Dear colleague,

The energy by which restricted Hartree–Fock (RHF) theory overshoots the separated atoms of Li₂ can be calculated from one Li atom whose valence electron is given half of each spin. I derive this for you here, extend it to a bond of $n$ electron pairs, and evaluate it for a model of lithium.

### Premises and conventions

I use atomic units, with energies in hartree ($E_h$) and lengths in bohr ($a_0$). The nuclei are fixed, and the Hamiltonian is nonrelativistic and independent of spin. For an atom of nuclear charge $Z$, with $Z=3$ for lithium,

$$\hat H=\sum_i \hat h(i)+\sum_{i<j}\frac1{r_{ij}},\qquad \hat h=-\frac12\nabla^2-\frac Zr .$$

Orbitals are real, orthonormal and the same for both spins. A prime on a function means that it is evaluated at $\mathbf r'$ instead of $\mathbf r$. The integrals are $h_{ij}=\langle i|\hat h|j\rangle$ and

$$(ij|kl)=\iint\frac{i\,j\;k'\,l'}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad J_{ij}=(ii|jj),\qquad K_{ij}=(ij|ij).$$

Thus $K_{ii}=J_{ii}$. By Parseval's theorem, $K_{ij}$ is an integral of the squared modulus of the Fourier transform of the product $ij$ against the positive kernel $4\pi/k^2$. Hence $K_{ij}\ge0$ and $J_{ii}>0$.

I ask you to grant three further premises.

1. The lowest level of the atom is a spin doublet of energy $E_0$. Hartree–Fock theory represents it by a doubly occupied core orbital $c$ (1s) and a singly occupied valence orbital $a$ (2s), both spherical.
2. The orbitals are frozen: they are the same for every spin fraction, in the ions and in the molecule.
3. In the stretched molecule, with internuclear distance $R$, the atoms do not overlap. The orbitals of each vanish outside a sphere of radius less than $R/2$ about its nucleus. For exponentially decaying orbitals this premise is reached in the limit $R\to\infty$.

### The constancy condition

Let $\Psi_\uparrow$ be the member of the doublet with spin projection $M=+\tfrac12$. Since $\hat H$ commutes with the lowering operator $\hat S_-$, the state $\Psi_\downarrow=\hat S_-\Psi_\uparrow$ has the same energy. Mix the two with weights

$$p=\tfrac12+g,\qquad q=\tfrac12-g,\qquad -\tfrac12\le g\le\tfrac12 .$$

The ensemble $\hat\Gamma_g=p\,|\Psi_\uparrow\rangle\langle\Psi_\uparrow|+q\,|\Psi_\downarrow\rangle\langle\Psi_\downarrow|$ has $\langle\hat S_z\rangle=g$ and the energy

$$\operatorname{Tr}(\hat\Gamma_g\hat H)=pE_0+qE_0=E_0 .\tag{1}$$

By the variational principle no three-electron ensemble lies below $E_0$. The lowest energy at given $\langle\hat S_z\rangle=g$ is therefore independent of $g$ over the whole interval. This is fractional-spin constancy.

You obtain the case $g=0$ by pulling a singlet molecule apart into two doublet atoms A and B. The state is the antisymmetrised form of

$$\frac{1}{\sqrt2}\left(\Psi^A_\uparrow\Psi^B_\downarrow-\Psi^A_\downarrow\Psi^B_\uparrow\right).$$

Tracing over atom B leaves atom A in $\hat\Gamma_0$, and likewise for B. By Eq. (1), the energy at infinite separation is $2E_0$.

### Hartree–Fock theory at fractional spin

For a determinant, the Slater–Condon rules give the energy in terms of the density matrices $\gamma_\sigma(\mathbf r,\mathbf r')$ of the two spins $\sigma$ and the density $\rho(\mathbf r)=\sum_\sigma\gamma_\sigma(\mathbf r,\mathbf r)$:

$$E=\sum_\sigma\operatorname{tr}(\hat h\gamma_\sigma)+\frac12\iint\frac{\rho\,\rho'}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'-\frac12\sum_\sigma\iint\frac{\gamma_\sigma(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .\tag{2}$$

I define the Hartree–Fock energy at fractional spin, $E(g)$, as this functional evaluated with the density matrices averaged over the spin-up and spin-down determinants:

$$\gamma_\uparrow=cc'+p\,aa',\qquad \gamma_\downarrow=cc'+q\,aa',\qquad \rho=2c^2+a^2 .$$

Write $U=J_{aa}=(aa|aa)$. The three terms of Eq. (2), which are the one-electron, Coulomb and exchange energies, become

$$E_1=2h_{cc}+h_{aa},$$

$$E_J=2J_{cc}+2J_{ca}+\tfrac12U,$$

$$E_x=-J_{cc}-(p+q)K_{ca}-\tfrac12(p^2+q^2)U .$$

Because $p+q=1$, the exchange with the core does not depend on $g$. The coefficient of $U$ in the sum is $\tfrac12(1-p^2-q^2)=pq=\tfrac14-g^2$. Therefore

$$\boxed{E(g)=E_{\rm Li}+\left(\tfrac14-g^2\right)U}\tag{3}$$

where

$$E_{\rm Li}=2h_{cc}+h_{aa}+J_{cc}+2J_{ca}-K_{ca}$$

is the energy of either determinant. At $g=\pm\tfrac12$ the exchange term cancels the Coulomb repulsion of the valence electron with itself. Between these points the cancellation is incomplete, and the constant of Eq. (1) is replaced by a parabola that rises by $U/4$ at $g=0$.

### What the excess energy represents

Emptying or doubly filling $a$ gives the frozen-orbital energies of the ions. With $\varepsilon=h_{aa}+2J_{ca}-K_{ca}$,

$$E_{\rm Li^+}=2h_{cc}+J_{cc},\qquad E_{\rm Li}=E_{\rm Li^+}+\varepsilon,\qquad E_{\rm Li^-}=E_{\rm Li^+}+2\varepsilon+U .$$

It follows that

$$E_{\rm Li^+}+E_{\rm Li^-}-2E_{\rm Li}=U,\tag{4}$$

so you may read $U$ as the frozen-orbital ionisation energy minus the frozen-orbital electron affinity.

Now fill the spin-up valence state with probability $p$ and, independently, the spin-down state with probability $q$. The orbital holds one electron with probability $p(1-q)+q(1-p)=p^2+q^2$. It holds two with probability $pq$, and none with probability $(1-p)(1-q)=pq$. By Eq. (4), the mean energy is

$$(p^2+q^2)E_{\rm Li}+pq\,(E_{\rm Li^+}+E_{\rm Li^-})=E_{\rm Li}+pq\,U,$$

which is Eq. (3). The Hartree–Fock functional thus treats the two occupations as independent and charges the atom for the resulting fluctuations of its electron number. In $\hat\Gamma_g$ every member has three electrons, and these fluctuations are absent.

### Stretched Li₂

Let $d$ and $b$ be the core and valence orbitals of atom B. By premise 3, the combinations $\phi_\pm=(a\pm b)/\sqrt2$ are orthonormal. The RHF determinant $\Phi_+$ has $c$, $d$ and $\phi_+$ doubly occupied, so for either spin

$$\gamma_\sigma=\left[cc'+\tfrac12aa'\right]+\left[dd'+\tfrac12bb'\right]+\tfrac12\left(ab'+ba'\right).\tag{5}$$

Each bracket is the density matrix of an atom at $g=0$. Insert Eq. (5) into Eq. (2), include both nuclei in $\hat h$, and add their repulsion $Z^2/R$. The result follows in three steps.

First, the last term of Eq. (5) contributes neither to the density nor to the one-electron energy, because the product $ab$ and the integral $h_{ab}$ vanish.

Second, each atom is spherical and carries $Z$ electrons. By Newton's shell theorem, the nuclear repulsion, the two attractions of electrons to the other nucleus and the repulsion between the two electron clouds add to $(Z^2-2Z^2+Z^2)/R=0$.

Third, the two brackets and the products $ab'$ and $ba'$ occupy four disjoint regions of $(\mathbf r,\mathbf r')$, so their squares add in the exchange integral. The brackets complete the two atomic energies $E(0)$. The two products, summed over both spins, give

$$-\tfrac12\cdot2\cdot2\cdot\tfrac14\,(aa|bb)=-\frac1{2R},$$

where the shell theorem supplies $(aa|bb)=1/R$. Altogether,

$$E_{\rm RHF}(R)=2E(0)-\frac1{2R}.\tag{6}$$

I measure the dissociation error from the method's own atoms, $\Delta=E_{\rm RHF}-2E_{\rm Li}$, so that the difference $E_0-E_{\rm Li}$ of the isolated atom is no part of it. Equations (3) and (6) then give

$$\boxed{\Delta(R)=\frac12\left(U-\frac1R\right),\qquad \Delta(\infty)=2\left[E(0)-E\left(\tfrac12\right)\right]=\frac U2}\tag{7}$$

The RHF error at dissociation is twice the violation of constancy in one atom at $g=0$. Under premise 3 any two points of one atom are less than $R$ apart, so $U>1/R$ and $\Delta(R)$ is positive.

### Why this error is static correlation

By static correlation energy I mean the lowering obtained by mixing the RHF determinant with determinants degenerate with it. Here I take as its partner $\Phi_-$, in which $\phi_-$ replaces $\phi_+$. Keep the cores filled and define two normalised singlets by their valence spatial factors:

$$\Phi_{\rm cov}:\ \frac{a(1)b(2)+b(1)a(2)}{\sqrt2},\qquad \Phi_{\rm ion}:\ \frac{a(1)a(2)+b(1)b(2)}{\sqrt2}.$$

Multiplying out $\phi_\pm(1)\phi_\pm(2)$ shows that $\Phi_\pm=(\Phi_{\rm ion}\pm\Phi_{\rm cov})/\sqrt2$.

Every integral that transfers or exchanges electrons between the atoms vanishes by premise 3, so these two singlets do not couple. The covalent one consists of two neutral atoms and has energy $2E_{\rm Li}$. The ionic one consists of two opposite spherical ions and, by Eq. (4), has energy $2E_{\rm Li}+U-1/R=2E_{\rm Li}+2\Delta$. In the basis $\Phi_+,\Phi_-$ the Hamiltonian matrix is therefore

$$\mathbf H=\begin{pmatrix}2E_{\rm Li}+\Delta&\Delta\\ \Delta&2E_{\rm Li}+\Delta\end{pmatrix}.$$

The equal diagonal elements show the degeneracy and reproduce Eq. (7). The eigenvalues are $2E_{\rm Li}$ and $2E_{\rm Li}+2\Delta$, and the lower belongs to $(\Phi_+-\Phi_-)/\sqrt2=\Phi_{\rm cov}$. Mixing the two determinants removes the ionic half of the RHF state and lowers the energy by $\Delta$. The dissociation error and the static correlation energy thus have the same magnitude.

### Letting the orbitals relax

For this paragraph I lift premise 2 and let the spherical orbitals vary, keeping them alike on the two atoms. Equations (3) and (6) hold for each choice. Let one set of orbitals minimise $E(\tfrac12)$, with minimum $E_{\rm Li}^{\min}$ and valence integral $U_1$. Let another minimise $E(0)$, with minimum $E^{\min}(0)$ and valence integral $U_0$.

Using the first set as a trial set for $E(0)$ gives $E^{\min}(0)\le E_{\rm Li}^{\min}+U_1/4$. In the second set the determinant energy cannot lie below $E_{\rm Li}^{\min}$, so $E^{\min}(0)\ge E_{\rm Li}^{\min}+U_0/4$. The relaxed dissociation error, $2[E^{\min}(0)-E_{\rm Li}^{\min}]$, therefore obeys

$$\frac{U_0}2\le\Delta_{\rm relaxed}(\infty)\le\frac{U_1}2 .$$

Since $U_0>0$, relaxation cannot remove the error.

### A bond of $n$ pairs

Return to frozen orbitals, and replace premise 1 by a neutral atom whose lowest level has spin $S=n/2$. It is represented by a closed core and $n$ singly occupied orbitals $a_1,\dots,a_n$, which need not be spherical. Mix the states $M=\pm S$ with weights $p$ and $q$. They are degenerate, so the argument of Eq. (1) again gives a constant energy.

In Eq. (2), the open-shell part of the density matrix is now $p\sum_i a_ia_i'$ for spin up and $q\sum_i a_ia_i'$ for spin down. The density and the exchange with the core are again independent of $g$. The exchange within the open shell is $-\tfrac12(p^2+q^2)\sum_{i,j}K_{ij}$, with both indices running from 1 to $n$. Subtracting its value at $g=\tfrac12$ and separating the terms $i=j$ gives

$$E(g)-E\left(\tfrac12\right)=\left(\tfrac14-g^2\right)\left(\sum_iJ_{ii}+2\sum_{i<j}K_{ij}\right).\tag{8}$$

Join two such atoms by doubly occupying the $n$ orbitals $(a_i+b_i)/\sqrt2$, where $b_i$ is the counterpart of $a_i$ on atom B. As in Eq. (5), the density matrix consists of two atomic blocks at $g=0$ and an interatomic term. The exchange energy of that term is $-\tfrac12\sum_{i,j}(a_ia_j|b_ib_j)$. It vanishes as $R\to\infty$, and so does the electrostatic interaction of the atoms. The error is again twice the atomic violation at $g=0$:

$$\Delta_n(\infty)=\frac12\sum_iJ_{ii}+\sum_{i<j}K_{ij}.\tag{9}$$

Each bonding pair contributes a term like that of Eq. (7), and the intra-atomic exchange integrals add to it. These arise because electrons in $a_i$ and $a_j$ have parallel spins in the high-spin atom, whereas independent occupations at $g=0$ make them parallel with weight $p^2+q^2=\tfrac12$. Each of the two atoms thereby loses $K_{ij}/2$ of exchange stabilisation for each pair of orbitals. For Li₂, $n=1$ and Eq. (9) reduces to Eq. (7).

### Numbers for a model of lithium

Write each spherical orbital as $P(r)/(\sqrt{4\pi}\,r)$, and take the normalised Slater functions

$$P_c=2\zeta_c^{3/2}\,r\,e^{-\zeta_cr},\qquad P_v=\frac{2}{\sqrt3}\,\zeta_v^{5/2}\,r^2e^{-\zeta_vr}.$$

The exponents are assumed parameters, $\zeta_c$ = 2.7 and $\zeta_v$ = 0.64 in units of $a_0^{-1}$, so the numbers that follow belong to this model. Orthogonalising $P_v$ to the core gives the valence orbital:

$$P_a=\frac{P_v-sP_c}{\sqrt{1-s^2}},\qquad s=\int_0^\infty P_cP_v\,dr=\frac{8\sqrt3\,\zeta_c^{3/2}\zeta_v^{5/2}}{(\zeta_c+\zeta_v)^4}.$$

The overlap is $s$ = 0.162. The angular average of $1/|\mathbf r-\mathbf r'|$ is $1/\max(r,r')$, and the regions $r'<r$ and $r'>r$ contribute equally to $U$. Hence

$$U=2\int_0^\infty\frac{P_a(r)^2\,Q(r)}{r}\,dr,\qquad Q(r)=\int_0^rP_a(t)^2\,dt .$$

Quadrature gives $U$ = 0.229 $E_h$, or 6.23 eV. Equation (3) then yields the following excess energies of the atom.

| $g$ | Valence occupations $p,\ q$ | $\tfrac14-g^2$ | $E(g)-E_{\rm Li}$ (eV) |
|---|---|---|---|
| 1/2 | 1, 0 | 0 | 0 |
| 1/4 | 3/4, 1/4 | 3/16 | 1.17 |
| 0 | 1/2, 1/2 | 1/4 | 1.56 |

Constancy would require zero in every row of the last column.

Compared with the exact ensemble, whose energy is the same for every $g$, the Hartree–Fock atom rises along a parabola between the two pure spin states. The figure shows both energies, each measured from its own value at $g=\pm\tfrac12$, with $U$ held at 6.23 eV. The gap is widest at $g=0$, the value for each atom of the stretched singlet molecule, where it reaches $U/4$ = 1.56 eV.

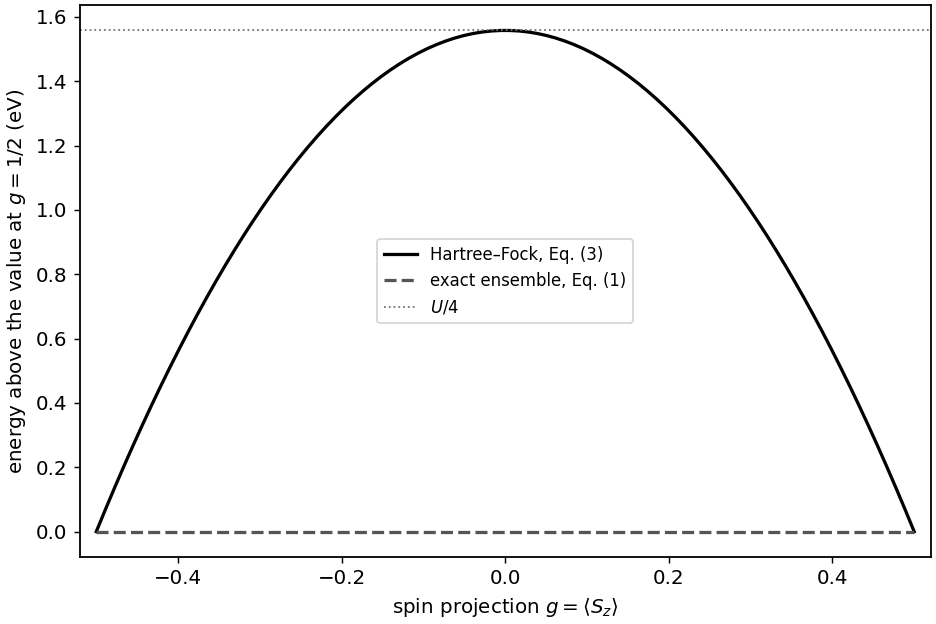

Now stretch the molecule to $R$ = 30 $a_0$, where the fraction of each valence density beyond $R/2$ is $1-Q(R/2)$ = 3.3 × 10⁻⁵. With premise 3 imposed at this distance, Eq. (7) puts the RHF energy 2.66 eV above two Hartree–Fock atoms. As you separate the atoms further, the term $-1/(2R)$ vanishes and the error grows by another 0.454 eV. Its limit is $\Delta(\infty)$ = 3.12 eV, twice the excess energy of the single Li atom at $g=0$.

Yours,

A colleague in theory